# Kinetic-energy substitution in the elimination of the small component

## 1. Premises and conventions

- **P1.** One electron of mass $m$ obeys the time-independent Dirac equation with a static potential energy $V(\mathbf r)$ and no vector potential. The energy $E$ is measured from the rest energy $mc^2$.
- **P2.** $V$ is real, bounded and independent of spin. It satisfies $V\le 0$, tends to zero at infinity and is not identically zero. We consider bound states with $-2mc^2<E<0$.
- **P3.** Expansions in $1/c$ are formal. They are taken at fixed $m$, momentum and $V$, for functions smooth enough that the resulting terms exist. An equation without dots involves no expansion.

The momentum is $\mathbf p=-i\hbar\nabla$, with magnitude $p$. The Pauli matrices obey

$$(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b),\qquad\text{so}\qquad(\boldsymbol\sigma\cdot\mathbf p)^2=p^2 .\tag{1}$$

A function of $p$ acts by multiplication in momentum space. Such functions commute with one another and with $\boldsymbol\sigma\cdot\mathbf p$. The potential has the kernel

$$\langle\mathbf p|V|\mathbf p'\rangle=\tilde V(\mathbf p-\mathbf p')=\frac{1}{(2\pi\hbar)^3}\int V(\mathbf r)\,e^{-i(\mathbf p-\mathbf p')\cdot\mathbf r/\hbar}\,d^3r .$$

A product $f(\mathbf p)\,V\,g(\mathbf p)$ therefore has the kernel $f(\mathbf p)\,\tilde V(\mathbf p-\mathbf p')\,g(\mathbf p')$.

In the standard representation, with large and small two-spinors $\psi_L$ and $\psi_S$,

$$H\Psi=E\Psi,\qquad H=\begin{pmatrix}V&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&V-2mc^2\end{pmatrix},\qquad\Psi=\begin{pmatrix}\psi_L\\ \psi_S\end{pmatrix}.\tag{2}$$

## 2. Elimination of the small component

The lower row of (2) reads $(2mc^2+E-V)\psi_S=c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_L$. By P2 the bracket is at least $2mc^2+E>0$, so it can be inverted:

$$\psi_S=X_E\,\psi_L,\qquad X_E=\frac{1}{2mc^2+E-V}\;c\,\boldsymbol\sigma\cdot\mathbf p .\tag{3}$$

The upper row becomes

$$\left(V+c\,\boldsymbol\sigma\cdot\mathbf p\,X_E\right)\psi_L=E\,\psi_L .\tag{4}$$

The large component does not carry the whole norm. For any coupling $\psi_S=X\psi_L$,

$$\langle\Psi|\Psi\rangle=\langle\psi_L|1+X^\dagger X|\psi_L\rangle .$$

Define the **normaliser** $O$ and the two-component function $\phi$ by

$$O=\left(1+X^\dagger X\right)^{1/2},\qquad\phi=O\,\psi_L ,\tag{5}$$

with the positive square root. Then $\langle\phi|\phi\rangle=\langle\Psi|\Psi\rangle$.

The operator in (4) depends on the unknown $E$. To obtain an energy-independent Hamiltonian for $\phi$, we replace $X_E$ by an energy-independent coupling.

## 3. The substitution

Define the free-particle energy and the kinetic energy,

$$E_p=\sqrt{m^2c^4+c^2p^2},\qquad T=E_p-mc^2 .$$

For a positive-energy plane wave in a constant potential, $E-V$ equals $T$. We adopt this as an ansatz for a varying potential.

- **P4.** In the denominator of (3), $E-V$ is replaced by the operator $T$.

The denominator becomes $2mc^2+T=E_p+mc^2$, and

$$X=K_p\,\boldsymbol\sigma\cdot\mathbf p,\qquad K_p=\frac{c}{E_p+mc^2}.\tag{6}$$

This $X$ is Hermitian, contains neither $E$ nor $V$, and commutes with every function of $p$.

Three identities follow. The first restates (6):

$$(T+2mc^2)\,X=c\,\boldsymbol\sigma\cdot\mathbf p .\tag{7}$$

The other two use (1) and $c^2p^2=(E_p-mc^2)(E_p+mc^2)$:

$$c\,\boldsymbol\sigma\cdot\mathbf p\,X=X\,c\,\boldsymbol\sigma\cdot\mathbf p=\frac{c^2p^2}{E_p+mc^2}=T,\tag{8}$$

$$X^2=\frac{c^2p^2}{(E_p+mc^2)^2}=\frac{E_p-mc^2}{E_p+mc^2}=\frac{T}{T+2mc^2}.\tag{9}$$

By (9), $1+X^2=2E_p/(E_p+mc^2)$. The normaliser is thus a function of $p$:

$$O=O_p=\frac1{A_p},\qquad A_p=\sqrt{\frac{E_p+mc^2}{2E_p}} .\tag{10}$$

The value of $X^2$ rises strictly from 0 towards 1 as $p$ grows. Hence $1\le O_p<\sqrt2$, and both $O$ and its inverse are bounded.

From $E_p=mc^2\left(1+p^2/m^2c^2\right)^{1/2}$ we obtain the expansions

$$T=\frac{p^2}{2m}-\frac{p^4}{8m^3c^2}+\dots,\qquad K_p=\frac1{2mc}+\dots,$$

$$O_p=1+\frac{p^2}{8m^2c^2}+\dots,\qquad A_p=1-\frac{p^2}{8m^2c^2}+\dots\tag{11}$$

The coupling (6) can be inserted into the eliminated equation (route I) or into the Dirac expectation value (route II).

## 4. Route I: direct substitution

Put $X$ in place of $X_E$ in (4) and use (8):

$$(T+V)\,\psi_L=E\,\psi_L .\tag{12}$$

Insert $\psi_L=O^{-1}\phi$ and multiply from the left by $O$. Since $O$ commutes with $T$,

$$h_{\rm dir}\,\phi=E\,\phi,\qquad h_{\rm dir}=O\,(T+V)\,O^{-1}=T+O\,V\,O^{-1}.\tag{13}$$

**The operator is not Hermitian.** Its adjoint is $T+O^{-1}VO$. With $O^2=1+X^2$,

$$h_{\rm dir}-h_{\rm dir}^\dagger=O^{-1}\left(O^2V-VO^2\right)O^{-1}=A_p\,[X^2,V]\,A_p .\tag{14}$$

The commutator has the kernel $\tilde V(\mathbf p-\mathbf p')\,[X^2(p)-X^2(p')]$. The bracket is nonzero whenever $p\ne p'$, because $X^2$ rises strictly. Every nonzero momentum transfer occurs for some pair with $p\neq p'$. So (14) vanishes if and only if $\tilde V$ vanishes at all nonzero transfers, that is, if $V$ is constant. P2 excludes this.

**Its spectrum is real.** Equation (13) is a similarity transformation by a bounded operator with bounded inverse. Thus $h_{\rm dir}$ has the spectrum of the Hermitian operator $T+V$, and the normaliser changes no eigenvalue. Eigenfunctions of different energy obey $\langle\phi_a|A_p^2|\phi_b\rangle=0$, which is the orthogonality of the corresponding solutions of (12).

**It contains no spin.** None of $T$, $O$ and $V$ contains $\boldsymbol\sigma$.

**Expansion.** The potential term has the kernel $\tilde V\,O_p/O_{p'}$. By (11),

$$\frac{O_p}{O_{p'}}=1+\frac{p^2-p'^2}{8m^2c^2}+\dots$$

Write $h_0=p^2/2m+V$ for the nonrelativistic Hamiltonian. Then

$$h_{\rm dir}=h_0-\frac{p^4}{8m^3c^2}+\frac{[p^2,V]}{8m^2c^2}+\dots\tag{15}$$

The last term is anti-Hermitian. Since $[p^2,V]=2m\,[h_0,V]$, its expectation value vanishes in every bound eigenstate of $h_0$.

## 5. Symmetrisation

Take the Hermitian part of (13):

$$h_{\rm sym}=\tfrac12\left(h_{\rm dir}+h_{\rm dir}^\dagger\right)=T+\tfrac12\left(OVO^{-1}+O^{-1}VO\right).\tag{16}$$

The kernel of the potential term is $\tilde V$ times

$$\frac12\left(\frac{O_p}{O_{p'}}+\frac{O_{p'}}{O_p}\right)=1+\frac{(O_p-O_{p'})^2}{2\,O_pO_{p'}}=1+\frac{(p^2-p'^2)^2}{128\,m^4c^4}+\dots$$

A factor $p^2-p'^2$ in a kernel corresponds to a commutator with $p^2$. Hence

$$h_{\rm sym}=T+V+\frac{[p^2,[p^2,V]]}{128\,m^4c^4}+\dots\tag{17}$$

Two consequences:

- The potential receives no correction of order $c^{-2}$, so there is no Darwin term. At that order $h_{\rm sym}-h_0$ is the mass–velocity term $-p^4/8m^3c^2$.
- The operator (16) is a multiple of the unit matrix in spin space, so it has no spin–orbit term at any order.

## 6. Route II: the Dirac expectation value

Keep the same $X$ and the same $O$. For any two-spinor $\phi$, build the four-spinor

$$\Psi=B\phi,\qquad B=\begin{pmatrix}1\\X\end{pmatrix}A_p .\tag{18}$$

By (10), $B^\dagger B=A_p(1+X^2)A_p=1$, so $\Psi$ and $\phi$ have equal norms. The energy is

$$\langle\Psi|H|\Psi\rangle=\langle\phi|h|\phi\rangle,\qquad h=B^\dagger HB .$$

The operator $h$ is Hermitian because $H$ is. Making this energy stationary with respect to $\phi$ at fixed norm gives $h\phi=E\phi$.

Multiply out the blocks of (2):

$$h=A_p\left[V+c\,\boldsymbol\sigma\cdot\mathbf p\,X+X\,c\,\boldsymbol\sigma\cdot\mathbf p-2mc^2X^2+XVX\right]A_p .$$

By (8), the second and third terms each equal $T$. By (9), $2mc^2X^2=T-TX^2$. The terms without $V$ therefore add up to

$$2T-2mc^2X^2=T\,(1+X^2)=\frac{T}{A_p^2}.$$

The outer factors $A_p$ cancel this denominator, which leaves

$$h=T+A_pVA_p+A_pK_p\,(\boldsymbol\sigma\cdot\mathbf p)\,V\,(\boldsymbol\sigma\cdot\mathbf p)\,K_pA_p .\tag{19}$$

## 7. Identification with the first-order Douglas–Kroll–Hess Hamiltonian

The Douglas–Kroll–Hess (DKH) scheme block-diagonalises $H$ by unitary transformations ordered in powers of $V$. By definition, $h_{\rm DKH1}$ is the positive-energy block through first order in $V$.

**Order zero.** Let $H_{\rm f}$ be (2) with $V=0$. Equations (7) and (8) give

$$H_{\rm f}\begin{pmatrix}1\\X\end{pmatrix}=\begin{pmatrix}1\\X\end{pmatrix}T,\qquad H_{\rm f}\begin{pmatrix}-X\\1\end{pmatrix}=-\begin{pmatrix}-X\\1\end{pmatrix}(T+2mc^2).$$

The two columns are orthogonal, and $A_p$ normalises each. They form the columns of $U^\dagger$, where

$$U=A_p\begin{pmatrix}1&X\\-X&1\end{pmatrix},\qquad UU^\dagger=U^\dagger U=1 .\tag{20}$$

This is the free-particle Foldy–Wouthuysen transformation, the first step of the scheme.

**With the potential.** Transforming $V$ times the unit matrix and adding the free part gives

$$UHU^\dagger=\begin{pmatrix}T+\mathcal E_1&-A_p[V,X]A_p\\ A_p[V,X]A_p&-T-2mc^2+\mathcal E_1\end{pmatrix},\qquad\mathcal E_1=A_p\,(V+XVX)\,A_p .\tag{21}$$

**The later steps leave $\mathcal E_1$ unchanged.** The next transformation is $1+W+\dots$, with $W$ off-diagonal and of first order in $V$. The commutator of $W$ with the diagonal blocks is off-diagonal. Its commutator with the off-diagonal blocks is of second order in $V$, as are the terms quadratic in $W$. Subsequent generators start at second order. Hence

$$h_{\rm DKH1}=T+\mathcal E_1=h .\tag{22}$$

The last equality is (19). It is an operator identity, valid to all orders in $1/c$. Indeed $B$ is the first column of $U^\dagger$, so the spinors (18) span the positive-energy subspace of the free Dirac operator, and $h_{\rm DKH1}$ is $H$ projected onto that subspace.

## 8. Darwin and spin–orbit terms

By (1), the kernel of $\mathcal E_1$ is

$$\tilde V(\mathbf p-\mathbf p')\,A_pA_{p'}\left\{1+K_pK_{p'}\left[\mathbf p\cdot\mathbf p'+i\boldsymbol\sigma\cdot(\mathbf p\times\mathbf p')\right]\right\}.\tag{23}$$

Insert (11). Through order $c^{-2}$ the factor multiplying $\tilde V$ is

$$1-\frac{p^2+p'^2}{8m^2c^2}+\frac{\mathbf p\cdot\mathbf p'+i\boldsymbol\sigma\cdot(\mathbf p\times\mathbf p')}{4m^2c^2}=1-\frac{|\mathbf p-\mathbf p'|^2}{8m^2c^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf p\times\mathbf p')}{4m^2c^2}.$$

Integration by parts in the definition of $\tilde V$ shows that $\nabla V$ has the kernel $i(\mathbf p-\mathbf p')\tilde V/\hbar$. It follows that

- $\hbar^2\nabla^2V$ has the kernel $-|\mathbf p-\mathbf p'|^2\,\tilde V$;
- $\hbar\,\nabla V\times\mathbf p$ has the kernel $i(\mathbf p-\mathbf p')\times\mathbf p'\,\tilde V=i\,(\mathbf p\times\mathbf p')\,\tilde V$.

Therefore

$$h_{\rm DKH1}=h_0-\frac{p^4}{8m^3c^2}+\frac{\hbar^2}{8m^2c^2}\nabla^2V+\frac{\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)+\dots\tag{24}$$

The three corrections are the mass–velocity, Darwin and spin–orbit terms. For a central potential, with $\mathbf L=\mathbf r\times\mathbf p$ and $\mathbf S=\hbar\boldsymbol\sigma/2$, the last one is $(2m^2c^2r)^{-1}(dV/dr)\,\mathbf L\cdot\mathbf S$. It vanishes on $s$ states. For an $s$ level, the two routes thus differ at order $c^{-2}$ by the expectation value of the Darwin term.

The symmetrised operator leaves the potential almost unchanged, whereas $h_{\rm DKH1}$ weakens it as the momentum transfer grows: the figure shows the factor multiplying $\tilde V$ in each kernel against $p$, at fixed $p'=0$, where the spin–orbit part vanishes. The DKH1 factor $A_p$ follows the Darwin form $1-p^2/8m^2c^2$ for $p\ll mc$ and falls more slowly at larger $p$. The direct factor $O_p$ rises instead, and averaging it with the factor $A_p$ of the adjoint cancels the term of order $c^{-2}$.

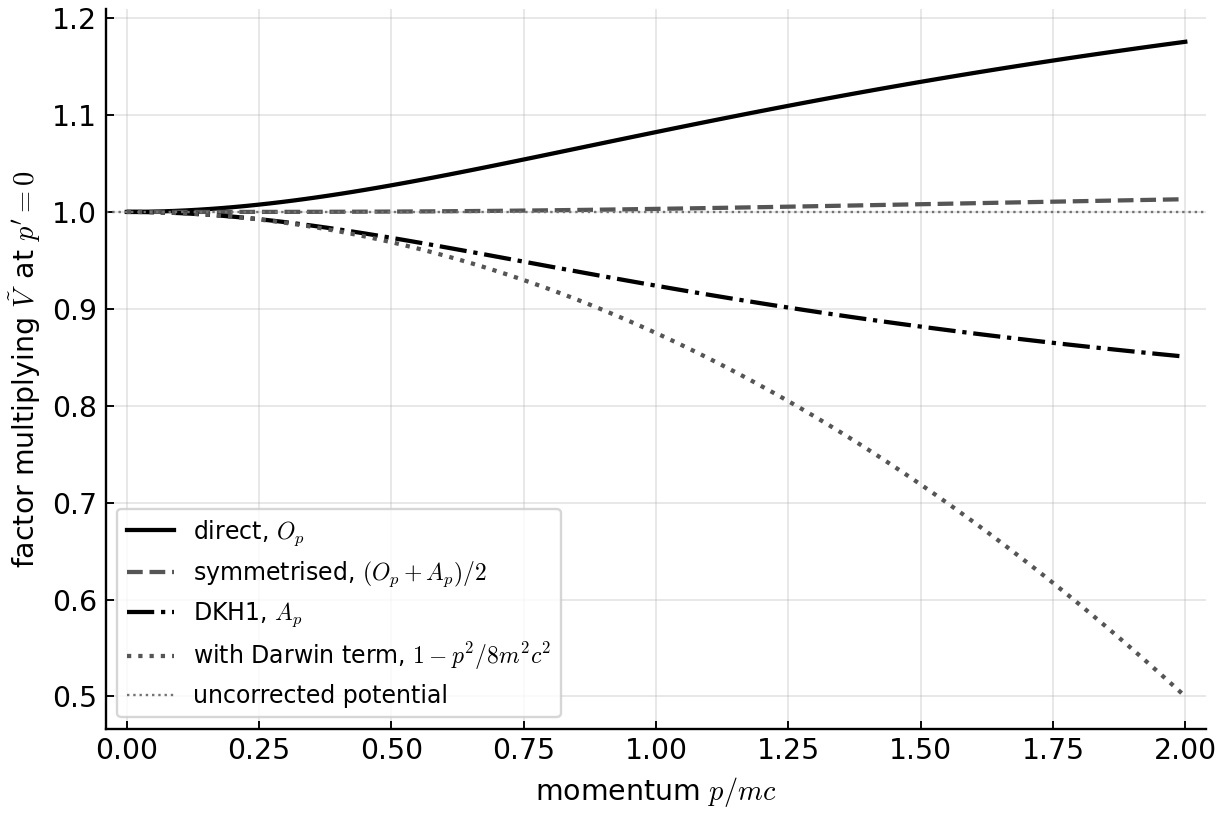

## 9. Why the routes differ

**The discarded residual.** Apply the full $H$ to the column formed by 1 and $X$. The upper entry is $V+T$, by (8). The lower entry is $c\,\boldsymbol\sigma\cdot\mathbf p+(V-2mc^2)X$, which equals $TX+VX$ by (7). Thus

$$H\begin{pmatrix}1\\X\end{pmatrix}=\begin{pmatrix}1\\X\end{pmatrix}(T+V)+\begin{pmatrix}0\\ [V,X]\end{pmatrix}.\tag{25}$$

A solution of (12), completed by $\psi_S=X\psi_L$, satisfies the upper Dirac equation and leaves the residual $[V,X]\psi_L$ in the lower one. Route I discards this residual. Route II retains it with the weight $X$: multiplying (25) by $B^\dagger$ from the left and by $A_p$ from the right gives

$$h_{\rm DKH1}=h_{\rm dir}+A_p\,X\,[V,X]\,A_p .\tag{26}$$

Now take the Hermitian part, using $X[V,X]+[X,V]X=-[X,[X,V]]$:

$$h_{\rm DKH1}=h_{\rm sym}-\tfrac12\,A_p\,[X,[X,V]]\,A_p .\tag{27}$$

Comparison of (17) with (24) shows that the double commutator supplies both the Darwin term and the spin–orbit term.

**Order of the error.** Let $(\psi_L,\psi_S)$ solve (2) with energy $E$. Let $\delta=X\psi_L-\psi_S$ be the error that P4 makes in the small component. Subtracting the lower row of (2) from (7) applied to $\psi_L$ gives

$$\delta=\frac{1}{T+2mc^2}\,(E-V-T)\,\psi_S .\tag{28}$$

By (3), $\psi_S$ is of order $c^{-1}$, so $\delta$ is of order $c^{-3}$.

In route I this error enters linearly. The upper row of (2) and identity (8) give

$$(T+V-E)\,\psi_L=c\,\boldsymbol\sigma\cdot\mathbf p\,\delta ,$$

which is of order $c^{-2}$, the order of the Darwin and spin–orbit terms.

In route II it enters quadratically. The spinor $\Psi'=(\psi_L,X\psi_L)$ equals $\Psi+(0,\delta)$. Because $(H-E)\Psi=0$, the terms linear in $\delta$ drop out:

$$\langle\Psi'|H-E|\Psi'\rangle=\langle\delta|V-2mc^2-E|\delta\rangle .\tag{29}$$

This is of order $c^2\cdot c^{-6}=c^{-4}$. The expectation value therefore reproduces the Dirac energy through order $c^{-2}$.

## 10. Result

Under P1–P4, the substitution gives $X=K_p\,\boldsymbol\sigma\cdot\mathbf p$ and $O=1/A_p$. The Hamiltonian depends on where they are inserted.

| Construction | Operator | Hermitian | Darwin and spin–orbit terms |
|---|---|---|---|
| Direct substitution | $T+OVO^{-1}$ | no | absent from the spectrum |
| Its Hermitian part | $T+\tfrac12(OVO^{-1}+O^{-1}VO)$ | yes | absent |
| Dirac expectation value | $T+A_p(V+XVX)A_p=h_{\rm DKH1}$ | yes | present |

## 11. Illustration: the 6s level in a model core potential for gold

**Model.** Use atomic units: $\hbar=m=e^2/4\pi\varepsilon_0=1$, lengths in bohr, energies in hartree ($E_{\rm h}$), and $c=1/\alpha$ = 137.04. Take

$$V(r)=-\frac1r\left[1+(Z-1)\,e^{-r/d}-Z\,e^{-r/r_0}\right],\tag{30}$$

with $Z$ = 79. The screening length $d$ = 0.3 bohr and the softening length $r_0$ = 0.001 bohr are assumed parameters, so the results belong to the model.

At large distance $V\to-1/r$. At the origin $V=(Z-1)/d-Z/r_0$ is finite. Since $r_0<d$, the bracket is positive for $r>0$, and P2 holds. The 6s level is the sixth level of $s_{1/2}$ symmetry. No expansion in $1/c$ is used below.

**Radial reduction.** Equation (30) is a sum of terms $-q_ke^{-\mu_kr}/r$, with $q_k=1,\ Z-1,\ -Z$ and $\mu_k=0,\ 1/d,\ 1/r_0$. Each has the kernel $-q_k/[2\pi^2(|\mathbf p-\mathbf p'|^2+\mu_k^2)]$.

Write a momentum-space function of orbital angular momentum $l$ as $u(p)/p$ times a normalised spin-angular function. The radial kernel acting on $u$ is $2\pi pp'\int_{-1}^1\tilde V\,P_l(\xi)\,d\xi$, where $P_l$ is a Legendre polynomial and $\xi$ is the cosine of the angle between $\mathbf p$ and $\mathbf p'$. The integration gives

$$V_l(p,p')=-\frac1\pi\sum_kq_k\,Q_l^{(k)},$$

$$Q_0^{(k)}=\frac12\ln\frac{(p+p')^2+\mu_k^2}{(p-p')^2+\mu_k^2},\qquad Q_1^{(k)}=\frac{p^2+p'^2+\mu_k^2}{2pp'}\,Q_0^{(k)}-1 .\tag{31}$$

The operator $\boldsymbol\sigma\cdot\mathbf p/p$ has unit square, conserves total angular momentum and reverses parity. It therefore exchanges the $s_{1/2}$ and $p_{1/2}$ spin-angular functions. Consequently $h_0$, $h_{\rm dir}$ and $h_{\rm sym}$ contain $V_0$ in place of $V$, while

$$h_{\rm DKH1}=T+A_pV_0A_p+A_pK_p\,p\,V_1\,p\,K_pA_p,\qquad H=\begin{pmatrix}V_0&cp\\cp&V_1-2c^2\end{pmatrix}.\tag{32}$$

The eigenvalues of $h_{\rm dir}$ are computed from $T+V_0$, by (13).

**Grid.** Use $N$ = 60 points $p_i=p_a\sinh t_i$, with $t_i=(i+\tfrac12)\Delta$ and $i=0,\dots,N-1$. The weights are $w_i=p_a\Delta\cosh t_i$. With $p_a$ = 0.5 and the last point at $p$ = 5000, the step is $\Delta$ = 0.166. Functions of $p$ become diagonal matrices, and $V_l$ becomes the symmetric matrix $\sqrt{w_iw_j}\,V_l(p_i,p_j)$.

The logarithm in (31) is singular at $p=p'$ for $\mu_k=0$. On the diagonal, for every $k$, we replace its denominator $\mu_k^2$ by $\tilde\mu_k^2$, where

$$\tilde\mu_k=\frac{\mu_k}{1-e^{-2\pi\mu_k/w_i}},\qquad\tilde\mu_k\to\frac{w_i}{2\pi}\quad\text{as }\mu_k\to0 .$$

On a long uniform grid of spacing $w$, this choice makes the midpoint sum of $\ln[(p-p')^2+\mu^2]$ equal to its integral. That follows from Stirling's formula and the product $\prod_{n\ge1}(1+a^2/n^2)=\sinh(\pi a)/(\pi a)$, with $a=\mu/w$.

Two Coulomb problems check the grid. For $V=-1/r$, the lowest eigenvalue of $h_0$ is −0.5001 $E_{\rm h}$, against $-1/2$. For a point charge $Z'$ = 30, the Dirac 1s level minus the nonrelativistic one is −5.52 $E_{\rm h}$. The Dirac–Coulomb formula gives $c^2\left(\sqrt{1-Z'^2/c^2}-1\right)+Z'^2/2$ = −5.52 $E_{\rm h}$.

**Levels.** For the potential (30), the Dirac matrix has $N$ eigenvalues below $-2c^2$, and its 6s level is the sixth above these. The table gives the values on this grid. Shifts are measured from the nonrelativistic level.

| Operator | $E_{6s}$ ($E_{\rm h}$) | Shift (eV) | Shift / Dirac shift |
|---|---|---|---|
| $h_0$ | -0.183 | 0 | 0 |
| $h_{\rm dir}$ | -0.234 | -1.41 | 2.0 |
| $h_{\rm sym}$ | -0.234 | -1.41 | 2.0 |
| $h_{\rm DKH1}$ | -0.210 | -0.75 | 1.1 |
| Dirac $H$ | -0.208 | -0.70 | 1 |

All four relativistic operators lower the level. Direct substitution places it 0.71 eV below the Dirac value, and the symmetrised operator places it 0.72 eV below. Adding the double commutator of (27), with the same $X$ and $O$, raises the symmetrised level by 0.66 eV. The resulting DKH1 level is the closest of the three to the Dirac value and lies 0.058 eV below it. This remaining difference is the effect of the off-diagonal blocks $\pm A_p[V,X]A_p$ in (21).